Dear colleague,

The total variance of your etch depths is a sum of expected mean squares with nonnegative coefficients. I derive here the modified large-sample confidence limits for such a sum, establish cases in which they have their nominal error probabilities, and apply them to a process in which most of the variance lies between the sites of a wafer.

\paragraph{Premises and conventions.}
Suppose that you measure $n\ge2$ sites on each of $a\ge2$ wafers, and that the depth at site $r$ of wafer $j$ is
\begin{equation}\label{eq:model}
y_{jr}=\mu+W_j+S_{jr}.
\end{equation}
Here $\mu$ is a constant, and the wafer effects $W_j$ and site effects $S_{jr}$ are mutually independent normal variables with zero means and variances $\sigma_W^2\ge0$ and $\sigma_S^2>0$. The sites are thus random and nested within wafers, with no fixed spatial pattern. We want limits for the variance of a single reading,
\begin{equation}
\gamma=\sigma_W^2+\sigma_S^2 .
\end{equation}

For a lower limit $L$ and an upper limit $U$ computed from the data, define the tail probabilities $p_L=P(L>\gamma)$ and $p_U=P(U<\gamma)$. The interval covers $\gamma$ with probability $1-p_L-p_U$. Each tail is assigned a nominal value $\varepsilon$, with $0<\varepsilon<1/2$, and I call the limits exact when $p_L=p_U=\varepsilon$.

The chi-square density with $\nu$ degrees of freedom is
\begin{equation}
f_\nu(x)=\frac{x^{\nu/2-1}e^{-x/2}}{2^{\nu/2}\,\Gamma(\nu/2)},\qquad x>0,
\end{equation}
with mean $\nu$, variance $2\nu$ and distribution function $F_\nu$. For $\nu_i$ degrees of freedom, the lower and upper quantiles $\ell_i$ and $u_i$ are defined by
\begin{equation}\label{eq:quant}
F_{\nu_i}(\ell_i)=\varepsilon,\qquad F_{\nu_i}(u_i)=1-\varepsilon .
\end{equation}
I take $\varepsilon$ small enough that $\ell_i<\nu_i<u_i$. Finally, $z$ is the value that a standard normal variable exceeds with probability $\varepsilon$.

\paragraph{Distribution of the mean squares.}
With wafer means $\bar y_j$ and grand mean $\bar y$, the mean squares between and within wafers are
\begin{equation}
M_1=\frac{n}{\nu_1}\sum_j(\bar y_j-\bar y)^2,\qquad
M_2=\frac{1}{\nu_2}\sum_{j,r}(y_{jr}-\bar y_j)^2,
\end{equation}
where $\nu_1=a-1$ and $\nu_2=a(n-1)$. Collect the readings in a vector $y$. Let $A$ be the matrix that replaces each reading by its wafer mean, $B$ the matrix that replaces it by the grand mean, and $I$ the identity. Both $A$ and $B$ are symmetric, with $A^2=A$, $B^2=B$ and $AB=BA=B$, and their traces are $a$ and $1$. Hence $P_1=A-B$ and $P_2=I-A$ project onto mutually orthogonal subspaces of dimensions $\nu_1$ and $\nu_2$, and $\nu_iM_i=|P_iy|^2$.

By (\ref{eq:model}), two different readings have covariance $\sigma_W^2$ if they share a wafer and zero otherwise, so the covariance matrix is $V=\sigma_S^2I+n\sigma_W^2A$. Since $AP_1=P_1$ and $AP_2=0$,
\begin{equation}
VP_i=\theta_iP_i,\qquad \theta_1=\sigma_S^2+n\sigma_W^2,\qquad \theta_2=\sigma_S^2 .
\end{equation}
Choose an orthonormal basis in each subspace. The coordinates of $y$ along these vectors are jointly normal, and their means vanish because both projectors annihilate a constant vector. The basis vectors are orthogonal eigenvectors of $V$, so the coordinates are uncorrelated, hence independent, with variance $\theta_i$ in subspace $i$. Summing their squares gives
\begin{equation}\label{eq:chi}
M_i=\theta_i\,\frac{X_i}{\nu_i},
\end{equation}
where the $X_i$ are independent chi-square variables with $\nu_i$ degrees of freedom. Thus $\theta_i$ is the expectation of $M_i$. Substituting $\sigma_W^2=(\theta_1-\theta_2)/n$ into the total variance, we find
\begin{equation}\label{eq:coef}
\gamma=c_1\theta_1+c_2\theta_2,\qquad c_1=\frac1n,\qquad c_2=\frac{n-1}{n}.
\end{equation}

The construction below needs nothing beyond (\ref{eq:chi}) and known coefficients $c_i\ge0$. I therefore allow any finite number of independent mean squares, with $\gamma=\sum_ic_i\theta_i>0$, and define
\begin{equation}
T_i=c_iM_i,\qquad Q=\sum_iT_i,\qquad w_i=\frac{c_i\theta_i}{\gamma}.
\end{equation}
The weights $w_i$ are nonnegative and sum to one, and $T_i/\gamma=w_iX_i/\nu_i$. The chi-square moments and independence give
\begin{equation}
\mathrm{E}\,Q=\gamma,\qquad
\mathrm{Var}\,Q=\sum_i\frac{2c_i^2\theta_i^2}{\nu_i},
\end{equation}
so $Q$ is an unbiased estimator of $\gamma$.

\paragraph{The large-sample limits.}
Let all $\nu_i$ grow at fixed $c_i$ and $\theta_i$, with ratios that tend to positive limits, as happens when you add wafers at fixed $n$. Each $X_i$ is a sum of $\nu_i$ independent squared standard normal variables, so by the central limit theorem $Z_i=(X_i-\nu_i)/\sqrt{2\nu_i}$ tends in distribution to a standard normal variable. Now
\begin{equation}
\frac{Q-\gamma}{\sqrt{\mathrm{Var}\,Q}}=\sum_ib_iZ_i,\qquad
b_i=\frac{c_i\theta_i\sqrt{2/\nu_i}}{\sqrt{\mathrm{Var}\,Q}}.
\end{equation}
The $b_i$ converge, their squares sum to one, and the $Z_i$ are independent; this sum therefore also tends to a standard normal variable. By the law of large numbers $M_i/\theta_i\to1$ in probability, and Slutsky's theorem lets us replace $\theta_i$ by $M_i$ in the variance without changing the limiting distribution. The limits
\begin{equation}\label{eq:large}
Q\mp\sqrt{\sum_ik_i^2T_i^2},\qquad k_i=z\sqrt{\frac{2}{\nu_i}},
\end{equation}
consequently have tail probabilities that tend to $\varepsilon$. At finite $\nu_i$ they need not be exact. With a single term, for instance, the lower limit is $(1-k_i)T_i$, which is negative when $\nu_i<2z^2$; then $p_L=0$.

\paragraph{The modification.}
I keep the form of (\ref{eq:large}) but replace $k_i$ by two nonnegative constants, one for each side, that may depend on $\nu_i$ and $\varepsilon$:
\begin{equation}\label{eq:mls}
L=Q-\sqrt{\sum_iG_i^2c_i^2M_i^2},\qquad
U=Q+\sqrt{\sum_iH_i^2c_i^2M_i^2}.
\end{equation}
This form is a definition. To fix the constants, I require the limits to be exact whenever a single expected mean square contributes to $\gamma$.

Suppose, then, that $w_i=1$. All other terms vanish, and $Q=T_i=\gamma X_i/\nu_i$. Because $T_i$ is nonnegative, the square roots reduce to $G_iT_i$ and $H_iT_i$, so that
\begin{equation}\label{eq:single}
\frac{L}{\gamma}=(1-G_i)\frac{X_i}{\nu_i},\qquad
\frac{U}{\gamma}=(1+H_i)\frac{X_i}{\nu_i}.
\end{equation}
A value $G_i\ge1$ would give $p_L=0$ and is excluded. For $G_i<1$, solving the inequalities $L>\gamma$ and $U<\gamma$ for $X_i$ gives
\begin{equation}
p_L=1-F_{\nu_i}\!\left(\frac{\nu_i}{1-G_i}\right),\qquad
p_U=F_{\nu_i}\!\left(\frac{\nu_i}{1+H_i}\right).
\end{equation}
The distribution function is strictly increasing. By (\ref{eq:quant}), both probabilities equal $\varepsilon$ if and only if the two arguments are $u_i$ and $\ell_i$, respectively. Hence
\begin{equation}\label{eq:GH}
G_i=1-\frac{\nu_i}{u_i},\qquad H_i=\frac{\nu_i}{\ell_i}-1 .
\end{equation}
The premise $\ell_i<\nu_i<u_i$ ensures $0<G_i<1$ and $H_i>0$. Equations (\ref{eq:mls}) and (\ref{eq:GH}) are the modified large-sample interval, and the constants are the unique ones that meet the requirement.

Applied to one term by itself, the same argument shows that $\nu_iT_i/u_i$ and $\nu_iT_i/\ell_i$ are exact limits for $c_i\theta_i$. Their distances from $T_i$ are $G_iT_i$ and $H_iT_i$. You can therefore compute the interval by finding these distances for every term and adding them in quadrature, separately on each side.

\paragraph{Four consequences.}
First, the lower limit is positive with probability one. The root of a sum of squares of nonnegative numbers does not exceed their sum, so
\begin{equation}
L\ge\sum_i(1-G_i)T_i>0 .
\end{equation}
Since the square root is increasing, $\sqrt L$ and $\sqrt U$ are limits for the total standard deviation $\sqrt\gamma$, with the same tail probabilities.

Second, exactness is approached continuously as one term takes over. The ratios $L/\gamma$ and $U/\gamma$ are continuous functions of the quantities $w_iX_i/\nu_i$. As one weight tends to one at fixed degrees of freedom, they converge, for every value of the $X_i$, to (\ref{eq:single}). Those limiting variables have continuous distributions, so $p_L$ and $p_U$ tend to $\varepsilon$.

Third, the modification preserves the large-sample limit. The normal distribution function is continuous and strictly increasing, so the quantiles of $Z_i$ converge to the normal quantiles: both $(u_i-\nu_i)/\sqrt{2\nu_i}$ and $(\nu_i-\ell_i)/\sqrt{2\nu_i}$ tend to $z$. It follows that $u_i/\nu_i$ and $\ell_i/\nu_i$ tend to one, and that
\begin{equation}\label{eq:asym}
\frac{G_i}{k_i}=\frac{u_i-\nu_i}{z\sqrt{2\nu_i}}\,\frac{\nu_i}{u_i}\to1,\qquad
\frac{H_i}{k_i}=\frac{\nu_i-\ell_i}{z\sqrt{2\nu_i}}\,\frac{\nu_i}{\ell_i}\to1 .
\end{equation}
The ratio of either square root in (\ref{eq:mls}) to that in (\ref{eq:large}) lies between the smallest and the largest of the corresponding ratios in (\ref{eq:asym}). It therefore tends to one, and both tail probabilities tend to $\varepsilon$ for any fixed weights.

Fourth, let $\nu_1$ stay finite, with $w_1>0$, while all other degrees of freedom grow at fixed $c_i$ and $\theta_i$. For $i\ne1$, $T_i$ tends to $c_i\theta_i$ in probability, and (\ref{eq:asym}) shows that $G_i$ and $H_i$ tend to zero. Then
\begin{equation}
L-\gamma\to(1-G_1)T_1-c_1\theta_1,\qquad
U-\gamma\to(1+H_1)T_1-c_1\theta_1 .
\end{equation}
This is the single-term problem for $c_1\theta_1$, so the tail probabilities again tend to $\varepsilon$.

\paragraph{Tail probabilities of a finite design.}
For your wafers, (\ref{eq:coef}) gives
\begin{equation}\label{eq:bound}
w_2=\frac{n-1}{n}\,\frac{\sigma_S^2}{\gamma}\le\frac{n-1}{n},\qquad
w_1=1-w_2\ge\frac1n .
\end{equation}
A dominant wafer variance drives $w_1$ to one and makes the limits exact in that limit. A dominant site variance does not drive $w_2$ to one at fixed $n$, because $\sigma_S^2$ enters both expected mean squares. We must therefore calculate the tail probabilities with two terms present.

Put $t_i=T_i/\gamma=w_iX_i/\nu_i$, with both weights positive, and
\begin{equation}
\Lambda=t_1+t_2+s\sqrt{K_1^2t_1^2+K_2^2t_2^2}.
\end{equation}
For $s=-1$ and $K_i=G_i$ this is $L/\gamma$; for $s=+1$ and $K_i=H_i$ it is $U/\gamma$; and $K_i=k_i$ gives the unmodified limits (\ref{eq:large}). Assume $K_2<1$ and $1+sK_1>0$. Then $\partial\Lambda/\partial t_2\ge1-K_2>0$, so $\Lambda$ increases without bound from its value $(1+sK_1)t_1$ at $t_2=0$. The event $\Lambda<1$ thus requires $t_1<1/(1+sK_1)$, and in that range it is the event $t_2<\tau(t_1)$, where $\tau$ is the value of $t_2$ at which $\Lambda=1$.

With $d=1-t_1$, this condition reads $s\sqrt{K_1^2t_1^2+K_2^2\tau^2}=d-\tau$. Squaring gives
\begin{equation}
(1-K_2^2)\tau^2-2d\tau+d^2-K_1^2t_1^2=0 .
\end{equation}
At $\tau=d$ the left side equals $-(K_2^2d^2+K_1^2t_1^2)$, which is negative, so $d$ lies between the two roots. The unsquared equation requires $d-\tau$ to have the sign of $s$, and this selects
\begin{equation}
\tau(t_1)=\frac{d-s\sqrt{K_2^2d^2+(1-K_2^2)K_1^2t_1^2}}{1-K_2^2}.
\end{equation}
Conditioning on $X_1=x$ and using the independence of $X_2$, we obtain
\begin{equation}\label{eq:tail}
P(\Lambda<1)=\int_0^{x_s}f_{\nu_1}(x)\,
F_{\nu_2}\!\left(\frac{\nu_2}{w_2}\,\tau\!\left(\frac{w_1x}{\nu_1}\right)\right)dx,
\qquad x_s=\frac{\nu_1}{w_1(1+sK_1)} .
\end{equation}
This integral is $p_U$ for $s=+1$ and $1-p_L$ for $s=-1$.

\paragraph{Numerical illustration.}
Take $a=10$ wafers with $n=9$ sites each, and made-up etch-depth mean squares $M_1=18$~nm$^2$ and $M_2=9$~nm$^2$. Choose $\varepsilon=0.025$, for a nominal coverage of 95\%. The estimated wafer variance is $(M_1-M_2)/n=1$~nm$^2$, and the estimated site variance is $M_2$. Their sum is $Q=10$~nm$^2$, of which the sites supply 90\%. Equations (\ref{eq:quant}), (\ref{eq:coef}) and (\ref{eq:GH}) give the following entries.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Between wafers ($i=1$) & Within wafers ($i=2$)\\
\hline
$\nu_i$ & 9 & 80\\
$\ell_i$ & 2.70 & 57.15\\
$u_i$ & 19.02 & 106.63\\
$G_i$ & 0.527 & 0.250\\
$H_i$ & 2.33 & 0.400\\
$T_i$ (nm$^2$) & 2 & 8\\
$G_iT_i$ (nm$^2$) & 1.05 & 2.00\\
$H_iT_i$ (nm$^2$) & 4.67 & 3.20\\
\hline
\end{tabular}
\end{center}

Adding the entries of each of the last two rows in quadrature, as (\ref{eq:mls}) prescribes, we find
\begin{equation}
L=7.74\ \mathrm{nm}^2,\qquad U=15.66\ \mathrm{nm}^2 .
\end{equation}
The total standard deviation is estimated as 3.16 nm, with limits 2.78 nm and 3.96 nm. The within-wafer term makes the larger contribution to $Q-L$. The between-wafer term makes the larger contribution to $U-Q$, although the sites dominate the variance, because $H_1/H_2$ exceeds $T_2/T_1$. For the same readings, the unmodified limits (\ref{eq:large}), with $k_1=0.924$ and $k_2=0.310$, are 6.91~nm$^2$ and 13.09~nm$^2$.

The modified and unmodified limits, each divided by $Q$, are compared in the figure as $M_1$ varies at fixed $M_2=9$~nm$^2$, $a=10$, $n=9$ and $\varepsilon=0.025$. The unmodified limits are symmetric about $Q$, while both modified limits lie above their unmodified counterparts. As the between-wafer term takes over, the gaps widen and the modified ratios approach the single-term values $1-G_1=0.473$ and $1+H_1=3.33$.

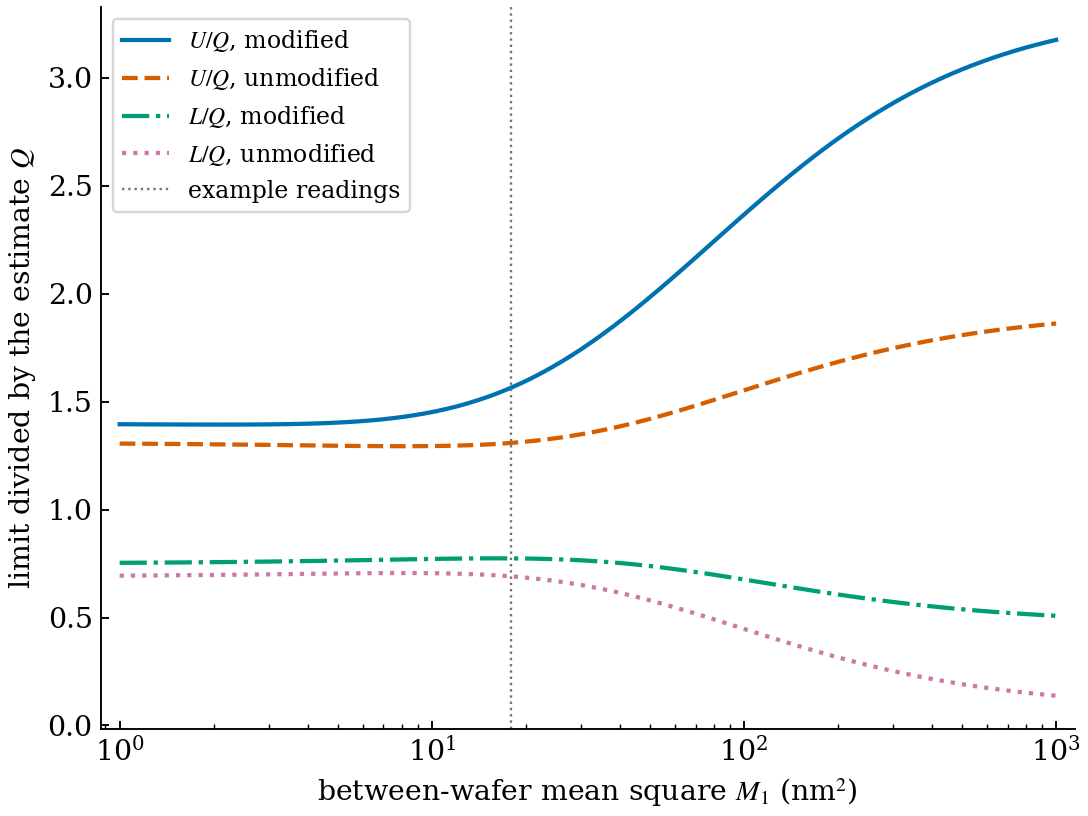

The tail probabilities depend on the true weights, so assume a model process with $\sigma_W^2=1$~nm$^2$ and $\sigma_S^2=9$~nm$^2$, equal to the estimates. By (\ref{eq:bound}) its weights are $w_1=0.20$ and $w_2=0.80$, and the conditions on $K_1$ and $K_2$ hold for all four limits. For this model, (\ref{eq:tail}) gives the unmodified interval $p_L=0.30$\% and $p_U=5.73$\%, hence a coverage of 94.0\%. The modified interval has $p_L=3.63$\%, above the nominal tail probability, and $p_U=1.07$\%, below it. Its limits are therefore not exact here, but the two departures partly cancel, and its coverage of 95.3\% is the closer of the two to the nominal 95\%.

\medskip
Yours sincerely,

Your colleague in theory